# Bonded width gained when a slit void rounds off

A long slit void lies on the boundary between two bonded metal pads. Atoms move along its walls until the void comes to rest as a lens. This guide derives the width of that lens, and from it the width of bond that is gained. The result, proved in steps 1 to 6, is

$$G = w-2c,\qquad c=\sin\theta\,\sqrt{\frac{A}{2\theta-\sin 2\theta}},\qquad \cos\theta=\frac{\gamma_b}{2\gamma_s}.$$

Here $w$ is the initial width of the slit, $A$ its cross-section, $c$ the half-width of the lens, $\gamma_s$ the energy per area of a free metal surface and $\gamma_b$ the energy per area of the bonded boundary. Angles are in radians. The bond gains width ($G>0$) on a condition that step 6 derives.

At each prompt marked **Predict**, cover the lines below it and write down your answer first.

## Premises

1. The slit is long and straight, with the same cross-section all along its length. Areas in the cross-section stand for volumes per unit length, and lengths in it stand for areas per unit length.
2. Both pads are of the same metal. The energies $\gamma_s$ and $\gamma_b$ are constants, independent of orientation, with $0<\gamma_b<2\gamma_s$.
3. Atoms move along the void surface alone. None travels through the crystal, along the boundary or through the void.
4. Each atom takes up the same volume $\Omega$ wherever it sits. The crystals do not shift as rigid bodies, carry no stress, and the void holds no gas.
5. The boundary stays flat. The void stays in one piece, keeps its two tips on the boundary, and reaches a state of rest.
6. The tips slide freely along the boundary, and the chemical potential of surface atoms is continuous across each tip.

## Step 1: What surface diffusion cannot change

**Predict:** as the slit rounds off, does its cross-section $A$ grow, shrink or stay the same?

Draw a fixed frame in the cross-section, wholly within the metal and around the void. By premise 3 no atom crosses the frame, so the number of atoms inside it is constant. By premise 4 the metal inside therefore fills a constant area. The void fills the rest of the frame, so

$$A=\text{constant}.$$

The void can change its shape but not its volume.

## Step 2: The shape of each wall at rest

Let $s$ be the distance along the void surface, and let $\kappa$ be its curvature, counted positive where the centre of curvature lies on the void side. A circular void of radius $R$ has $\kappa=1/R$.

**Predict:** if an atom is added to the wall of a round void, does the surface energy rise or fall?

Shift a short stretch of wall smoothly into the void by a small distance $\delta n(s)$ that vanishes at the ends of the stretch. A piece $ds$ changes its length to $(1-\kappa\,\delta n)\,ds$ to first order, since it moves towards its centre of curvature when $\kappa>0$. The added metal has the area $\int\delta n\,ds$, which equals $\Omega\,\delta N$ for $\delta N$ atoms added per unit length of slit. For a stretch so short that $\kappa$ is constant on it, the energy per unit length changes by

$$-\gamma_s\kappa\int\delta n\,ds=-\gamma_s\kappa\,\Omega\,\delta N .$$

The energy falls when $\kappa>0$. The chemical potential of a surface atom is therefore

$$\mu=\mu_0-\Omega\gamma_s\kappa ,$$

where $\mu_0$ is its value at a flat surface.

Atoms drift down the gradient of $\mu$. Their flux along the surface is $J=-M\,\partial\mu/\partial s$ with a positive mobility factor $M$.

**Predict:** what must $J$ be everywhere once the void is at rest?

At rest no atoms pile up anywhere, so $J$ has the same value all along each wall. None enters the boundary at a tip, so $J$ has one value $J_0$ around the whole closed contour. Since $\mu$ is continuous and returns to its starting value after one turn,

$$0=\oint\frac{\partial\mu}{\partial s}\,ds=-J_0\oint\frac{ds}{M}.$$

The last integral is positive, so $J_0=0$. Hence $\mu$ is uniform, and so is $\kappa$.

A curve of uniform curvature is a circular arc or a straight line. With $\kappa=0$ both walls would lie on the straight line between the tips and enclose no area. With $\kappa<0$ both walls would bend across that line and overlap. This leaves $\kappa=1/R>0$: **each wall is a circular arc, and both arcs have the same radius $R$.**

## Step 3: Geometry of one arc

Let the tips lie at $x=\pm c$ on the boundary plane $y=0$. Let $\psi$ be the angle, measured inside the void, between the boundary plane and the wall at a tip, with $0<\psi<\pi$. The upper wall is

$$x=R\sin t,\qquad y=R(\cos t-\cos\psi),\qquad -\psi\le t\le\psi .$$

Setting $t=\psi$ gives the half-width, and the arc subtends the angle $2\psi$ at its centre, which gives its length:

$$c=R\sin\psi,\qquad \ell=2R\psi .$$

The area between the wall and the boundary plane is

$$a=\int_{-\psi}^{\psi}y\,\frac{dx}{dt}\,dt=R^2\int_{-\psi}^{\psi}(\cos t-\cos\psi)\cos t\,dt .$$

The first term integrates to $\psi+\sin\psi\cos\psi$ and the second to $-2\sin\psi\cos\psi$. Thus

$$a=R^2(\psi-\sin\psi\cos\psi).$$

The lower wall obeys the same formulas, with its own angle.

**Predict:** the two walls share $R$ and $c$. Must their angles $\psi_1$ and $\psi_2$ be equal?

Not from geometry alone. The relation $\sin\psi_1=\sin\psi_2=c/R$ permits $\psi_1=\psi_2$, and also $\psi_1+\psi_2=\pi$, in which case the two arcs complete one circle. The tips must decide between the two.

## Step 4: How the wall length responds to a moving tip

Widen one cap by changing $c$ while its area $a$ stays fixed. Abbreviate $q=\psi-\sin\psi\cos\psi$, for which $dq/d\psi=2\sin^2\psi$. Since $a=R^2q$ is constant,

$$2Rq\,dR+2R^2\sin^2\psi\,d\psi=0
\quad\Rightarrow\quad
dR=-\frac{R\sin^2\psi}{q}\,d\psi .$$

Insert this into $d\ell=2\psi\,dR+2R\,d\psi$:

$$d\ell=\frac{2R}{q}\left(q-\psi\sin^2\psi\right)d\psi
=\frac{2R}{q}\cos\psi\,(\psi\cos\psi-\sin\psi)\,d\psi .$$

Insert it also into $dc=\sin\psi\,dR+R\cos\psi\,d\psi$:

$$dc=\frac{R}{q}\left(q\cos\psi-\sin^3\psi\right)d\psi
=\frac{R}{q}\,(\psi\cos\psi-\sin\psi)\,d\psi .$$

**Predict:** what is left when you divide the two?

The common bracket may be cancelled if it is not zero. It vanishes at $\psi=0$, and its derivative is $-\psi\sin\psi<0$ for $0<\psi<\pi$, so it is negative throughout that range. Therefore

$$\left(\frac{\partial\ell}{\partial c}\right)_a=2\cos\psi .$$

Since $q>0$, the expression for $dc$ also shows that **at fixed area, $c$ falls as $\psi$ rises**. Steps 5 and 6 use this.

## Step 5: The tip angle

Count the energy per unit length of slit from that of a fully bonded plane. The void adds two surfaces and removes a boundary of width $2c$:

$$F=\gamma_s(\ell_1+\ell_2)-2\gamma_b c .$$

**Predict:** which condition on $F$ expresses that freely sliding tips are at rest?

At rest, a small trial shift of the tips at constant void area must leave $F$ unchanged to first order. Otherwise a shift in one of the two directions would lower it. Choose the trial shift that moves both tips outward by $dc$ while each cap keeps its own area. Step 4 then gives

$$\frac{dF}{dc}=2\gamma_s(\cos\psi_1+\cos\psi_2)-2\gamma_b=0 .$$

Test the two cases left open in step 3.

- If $\psi_1+\psi_2=\pi$, the cosines cancel and the condition demands $\gamma_b=0$. This contradicts premise 2.
- If $\psi_1=\psi_2=\theta$, the condition becomes

$$\boxed{\cos\theta=\frac{\gamma_b}{2\gamma_s}}$$

By premise 2 the right side lies between 0 and 1, so there is one solution, with $0<\theta<\pi/2$. The void is a symmetric lens.

**Predict:** is this lens a minimum or a maximum of $F$ among symmetric lenses of the same area?

For such lenses $dF/dc=2(2\gamma_s\cos\psi-\gamma_b)$. A lens that is too narrow has $\psi>\theta$ and $dF/dc<0$, so widening lowers its energy. A lens that is too wide has $\psi<\theta$ and $dF/dc>0$, so narrowing lowers its energy. The lens with $\psi=\theta$ is the minimum.

## Step 6: Lens width and bonded width gained

The lens consists of two equal caps, so

$$A=2a=R^2(2\theta-\sin2\theta),\qquad R=\sqrt{\frac{A}{2\theta-\sin2\theta}} .$$

With $c=R\sin\theta$ the half-width follows:

$$\boxed{c=\sin\theta\,\sqrt{\frac{A}{2\theta-\sin2\theta}}}$$

The full height of the lens is twice the value of $y$ at $t=0$:

$$H=2R(1-\cos\theta).$$

Now let the initial slit be a rectangle of width $w$ and height $h$. Step 1 fixes $A=wh$. The unbonded width changes from $w$ to $2c$, so the bonded width gained is $G=w-2c$. Define

$$\Lambda=\frac{4\sin^2\theta}{2\theta-\sin2\theta},
\qquad\text{so that}\qquad 2c=\sqrt{\Lambda wh} .$$

Then

$$\boxed{G=w\left(1-\sqrt{\frac{\Lambda h}{w}}\right)}$$

**Predict:** does rounding off enlarge the bond for every rectangular void?

No. The gain is positive if and only if

$$\frac wh>\Lambda .$$

A rectangle with $w/h<\Lambda$ spreads along the boundary as it relaxes, and the bond loses width.

Each curve climbs from loss to gain as the rectangle becomes more elongated, and it crosses zero at its own threshold $w/h=\Lambda$, which is higher for a larger $\gamma_b/\gamma_s$. Plotted is the gained fraction $G/w$ against $w/h$, with $\gamma_b/\gamma_s$ fixed at 1/3, 1 or 5/3 along each curve.

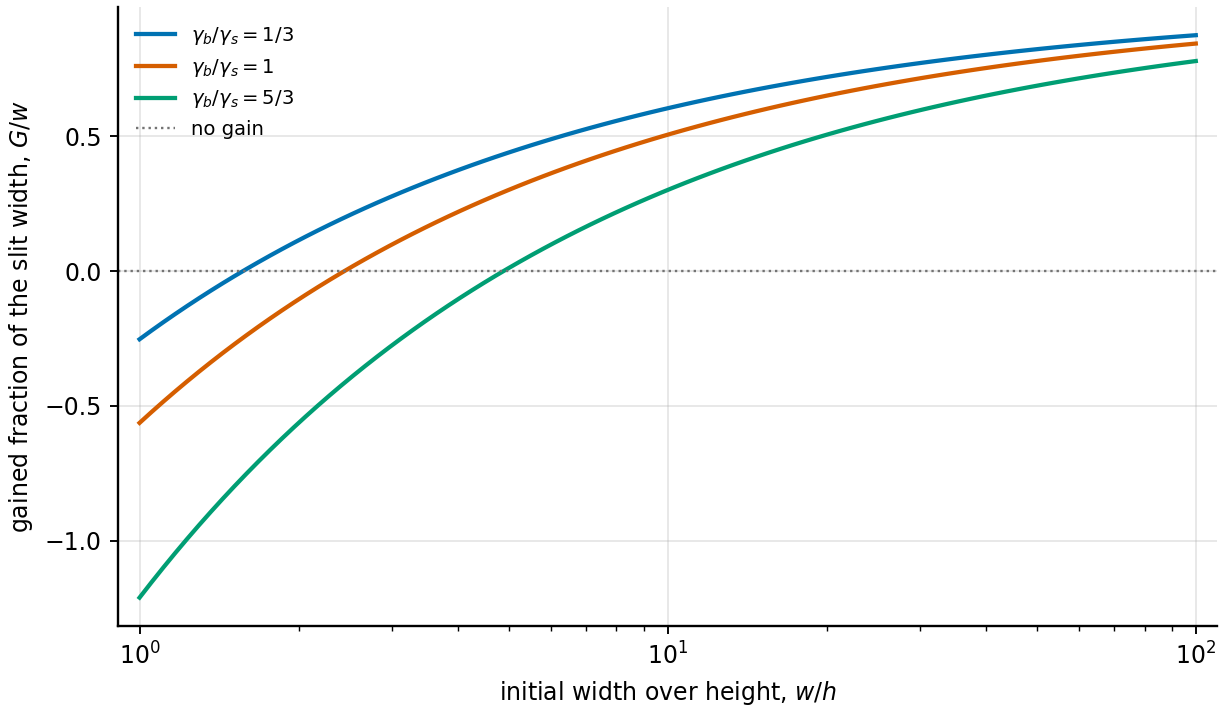

The threshold has a lower bound. At fixed $A$, step 4 shows that $c$ falls as the tip angle rises, and $\Lambda=4c^2/A$ falls with it. As $\theta\to\pi/2$, the lens tends to a circle and $\Lambda\to4/\pi$. Hence $\Lambda>4/\pi$ for every $\gamma_b$ permitted by premise 2.

**Predict:** suppose premise 5 is relaxed and the slit splits into $n$ equal voids, each of which comes to rest as a lens on the boundary. Is the gain larger or smaller?

Each void has the area $A/n$ and hence the half-width $c/\sqrt n$. Together they leave the width $n\cdot2c/\sqrt n=2c\sqrt n$ unbonded. The gain becomes

$$G_n=w-2c\sqrt n ,$$

which is smaller than $G$ for $n\ge2$. The boxed gain thus belongs to a void that stays in one piece.

## Step 7: Energy released

At rest, insert $\gamma_b=2\gamma_s\cos\theta$ into $F$:

$$F_1=4\gamma_sR\theta-4\gamma_sR\sin\theta\cos\theta
=2\gamma_sR(2\theta-\sin2\theta)=\frac{2\gamma_sA}{R} .$$

The rectangular slit has four walls of total length $2w+2h$ and removes a boundary of width $w$:

$$F_0=2\gamma_s(w+h)-\gamma_b w .$$

The difference $F_0-F_1$ is the energy released per unit length of slit. Since $F_1>0$, a fully bonded plane would have a lower energy still, but the constant area of step 1 bars the way to it.

## Numerical illustration

Take a model of a gold-to-gold pad bond with a rectangular slit 100 nm wide and 2 nm high. The model uses an assumed surface energy $\gamma_s$ of 1.5 J/m² and an assumed boundary energy $\gamma_b$ of 0.5 J/m². The results below that rest on these two energies belong to the model, not to gold.

**Predict:** will the final void be taller or flatter than the slit, and will the bond gain width?

1. The conserved cross-section is $A=wh$ = 200 nm².
2. The tip angle is $\theta=\arccos[\gamma_b/(2\gamma_s)]$ = 1.40 rad, or 80.4 degrees.
3. The threshold is $\Lambda$ = 1.57. The slit has $w/h$ = 50, which lies above it, so the bond gains width.
4. The arc radius is $R$ = 8.98 nm, and the half-width of the lens is $c$ = 8.86 nm.
5. The unbonded width falls from 100 nm to $2c$ = 17.7 nm.
6. The void height rises from 2 nm to $H$ = 15.0 nm.
7. The energy per unit length of slit falls from $F_0$ = 2.56 × 10⁻⁷ J/m to $F_1$ = 6.68 × 10⁻⁸ J/m.

The bonded width gained is $G$ = 82.3 nm, which is 82.3 % of the initial slit width. The void still has its full cross-section of 200 nm².